IONISATION OF SPUTTERED CARBON IN A HiPIMS PLASMA

PROBLEM

Carbon atoms leave a graphite target along its normal and cross a uniform plasma slab of thickness L. The following model describes their ionisation.

Premises
1. Each atom flies straight at constant speed v, without collisions with gas atoms.
2. The electron density n and the electron temperature stay constant during the flight. The electrons have a Maxwellian distribution. T denotes the electron temperature in energy units, that is, k_B times the temperature in kelvin.
3. Ionisation occurs by single electron impact on a ground-state atom. An atom that has been ionised counts as ionised for the rest of the path.
4. The ionisation cross-section at electron energy E is σ(E) = σ₀(1 − I/E) for E > I, and zero below the threshold I. The speed of the electron stands for the relative speed of electron and atom.
5. The emitted atoms have the Thompson energy distribution, without an upper cut-off:
   f(E) = 2UE/(E + U)³, for 0 < E < ∞.
   Here f(E) dE is the share of all emitted atoms with kinetic energy between E and E + dE. The surface binding energy U is set equal to the cohesive energy of graphite.

Data
Electron density: n = 10¹⁹ m⁻³
Electron temperature: T = 3 eV
Slab thickness: L = 5 cm
Mass of a carbon atom: M = 12.011 amu
Cohesive energy of graphite: U = 7.374 eV per atom at 0 K (compiled value, Shin 2014)
Ionisation threshold, assumed: I = 11 eV
Cross-section scale, assumed: σ₀ = 4 × 10⁻²⁰ m²

Questions
(a) Derive the ionisation mean free path λ of an atom of speed v, and the probability that it is ionised within the path L.
(b) Derive the rate coefficient k(T) for the given cross-section and evaluate it.
(c) Find λ and the ionisation probability for an atom with the most probable emission energy.
(d) Find the ionised fraction of all emitted atoms, and enclose it between two closed expressions.
(e) The electron temperature rises to 4 eV at the same density. Find the new λ for the atom of part (c).
(f) Which electron density gives the atom of part (c) an ionisation probability of 1/2 at the original temperature? What fraction of all emitted atoms is then ionised?

SOLUTION

(a) Mean free path and ionisation probability

Electrons of speed w and density dn strike the atom with ionising effect at the rate σw dn. Summed over all electrons, the ionisation rate of one atom is

ν = n⟨σw⟩ = kn, with k = ⟨σw⟩.

The brackets denote the average over the electron distribution. The atom covers the distance dx in the time dx/v, so it is ionised in dx with probability kn dx/v, provided that it was still neutral at x. The probability P(x) of being neutral at x therefore obeys

dP/dx = −(kn/v)P, P(0) = 1.

The solution is P(x) = exp(−x/λ), with

λ = v/(kn).

The first ionisation falls between x and x + dx with probability exp(−x/λ) dx/λ. In a slab without end, the mean distance to ionisation is

∫₀^∞ x exp(−x/λ) dx/λ = λ,

which identifies λ as the mean free path. Within the path L the atom is ionised with probability

p = 1 − P(L) = 1 − exp(−L/λ).

Units: (m/s)/[(m³/s)(m⁻³)] = m.

(b) Rate coefficient

The Maxwellian distribution of electron energy, normalised to one, is

g(E) = (2/√π) T^(−3/2) √E exp(−E/T).

An electron of energy E has speed w = √(2E/m), where m is the electron mass. Hence

k = ∫ from I to ∞ of σ₀(1 − I/E) √(2E/m) g(E) dE
  = σ₀ √(8/(πm)) T^(−3/2) ∫ from I to ∞ of (E − I) exp(−E/T) dE.

With E = I + y the last integral becomes exp(−I/T) ∫₀^∞ y exp(−y/T) dy = T² exp(−I/T). Therefore

k(T) = σ₀ w̄ exp(−I/T), with w̄ = √(8T/(πm)).

The speed w̄ is the mean electron speed. The numbers are

w̄ = 1.16 × 10⁶ m/s,
exp(−I/T) = exp(−3.67) = 0.0256,
k = (4 × 10⁻²⁰ m²)(1.16 × 10⁶ m/s)(0.0256) = 1.19 × 10⁻¹⁵ m³/s.

Since σ₀ and I are assumed, this k and all ionisation results below belong to the model.

(c) Atom with the most probable energy

The maximum of f(E) follows from

d ln f/dE = 1/E − 3/(E + U) = 0, so E_p = U/2 = 3.69 eV.

The corresponding speed is

v_p = √(2E_p/M) = √(U/M) = 7700 m/s.

The ionisation rate is

ν = kn = (1.19 × 10⁻¹⁵ m³/s)(10¹⁹ m⁻³) = 1.19 × 10⁴ s⁻¹.

The mean free path is

λ_p = v_p/ν = (7700 m/s)/(1.19 × 10⁴ s⁻¹) = 0.649 m = 64.9 cm.

This exceeds the slab thickness. The ionisation probability is

p = 1 − exp(−L/λ_p) = 1 − exp(−0.0770) = 7.41 %.

Check by time of flight: the atom spends L/v_p = 6.50 µs in the slab. Multiplied by ν, this gives 0.0770, equal to L/λ_p.

Check of premise 4: an ionising electron has at least the speed √(2I/m) = 1.97 × 10⁶ m/s. By the triangle inequality, its relative speed differs from its own speed by at most v_p. The relative difference is thus at most v_p√(m/(2I)) = 0.0039.

(d) All emitted atoms

The speed, and with it λ, grows as √E. Let λ_U be the mean free path at E = U. Then

λ(E) = λ_U √(E/U), λ_U = √2 λ_p = 91.8 cm.

With a = L/λ_U = 0.0544, the ionised fraction of the emitted atoms is

F = 1 − ∫₀^∞ f(E) exp(−a√(U/E)) dE.

Introduce s = E/(E + U), which runs from 0 to 1. Then E/U = s/(1 − s) and dE = U ds/(1 − s)². Since E + U = U/(1 − s), the weight becomes

f(E) dE = 2s ds.

The share of atoms with energy below E is consequently s² = [E/(E + U)]². At E_p it equals (1/3)² = 1/9, so 8/9 of the atoms are faster than the atom of part (c). The fraction becomes

F = 1 − ∫₀¹ 2s exp(−a√((1 − s)/s)) ds.

Numerical integration gives

F = 4.13 %.

This is below the 7.41 % of part (c): the most probable energy overstates the ionised fraction of the whole emitted flux.

For the enclosure, let y ≥ 0. Integrating 1 − t ≤ exp(−t) ≤ 1 over t from 0 to y gives

y − y²/2 ≤ 1 − exp(−y) ≤ y.

Set y = L/λ(E) = a√((1 − s)/s) and average over the weight 2s ds. The two averages needed are

⟨√((1 − s)/s)⟩ = 2∫₀¹ √(s(1 − s)) ds = 2(π/8) = π/4,
⟨(1 − s)/s⟩ = 2∫₀¹ (1 − s) ds = 1.

The first integral is the area of a half disc of radius 1/2, which is π/8. It follows that

πa/4 − a²/2 ≤ F ≤ πa/4.

In numbers,

4.13 % ≤ F ≤ 4.28 %,

and the integrated value lies between these bounds.

(e) Higher electron temperature

At fixed v and n, λ is inversely proportional to k. For a rise from T to T′,

λ_p/λ_p′ = k(T′)/k(T) = √(T′/T) exp(I/T − I/T′).

The first factor comes from the mean electron speed and equals 1.15. The second is the ratio of the factors exp(−I/T) at the two temperatures and equals 2.50. The exponential factor is the larger one. Their product is 2.89, so

λ_p′ = (64.9 cm)/2.89 = 22.5 cm.

The ionisation probability over the same path becomes

p′ = 1 − exp(−L/λ_p′) = 19.9 %.

(f) Density for an ionisation probability of 1/2

The condition 1 − exp(−L/λ_p) = 1/2 gives L/λ_p = ln 2. With λ_p = v_p/(kn) this becomes

n_½ = v_p ln 2/(kL).

The numbers are

n_½ = (7700 m/s)(0.693)/[(1.19 × 10⁻¹⁵ m³/s)(0.0500 m)] = 9.00 × 10¹⁹ m⁻³.

This is 9.00 times the given density.

For the whole flux, the parameter of part (d) takes the value

a_½ = L/λ_U = L/(√2 λ_p) = ln 2/√2 = 0.490.

The integral of part (d) then yields

F_½ = 1 − ∫₀¹ 2s exp(−a_½√((1 − s)/s)) ds = 29.5 %.

Less than half of the emitted atoms are ionised at this density, although the atom with the most probable energy is ionised with probability 1/2. The value of F_½ contains neither U, σ₀, I nor L. 

How far does the ionised fraction of all emitted atoms fall short of the ionisation probability at the most probable energy as the electron density changes? Both are plotted against n for T = 3 eV and L = 5 cm, with the given density and n_½ marked. The curve for all emitted atoms lies below the other throughout the plotted range, and the gap in percentage points is wider at n_½ than at the given density.

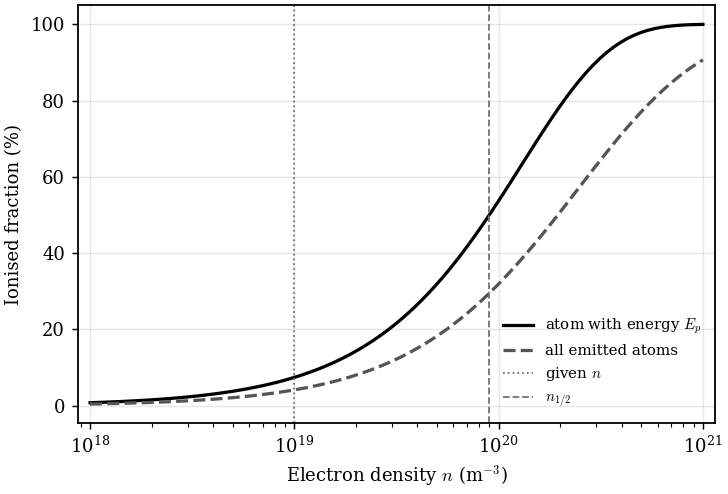

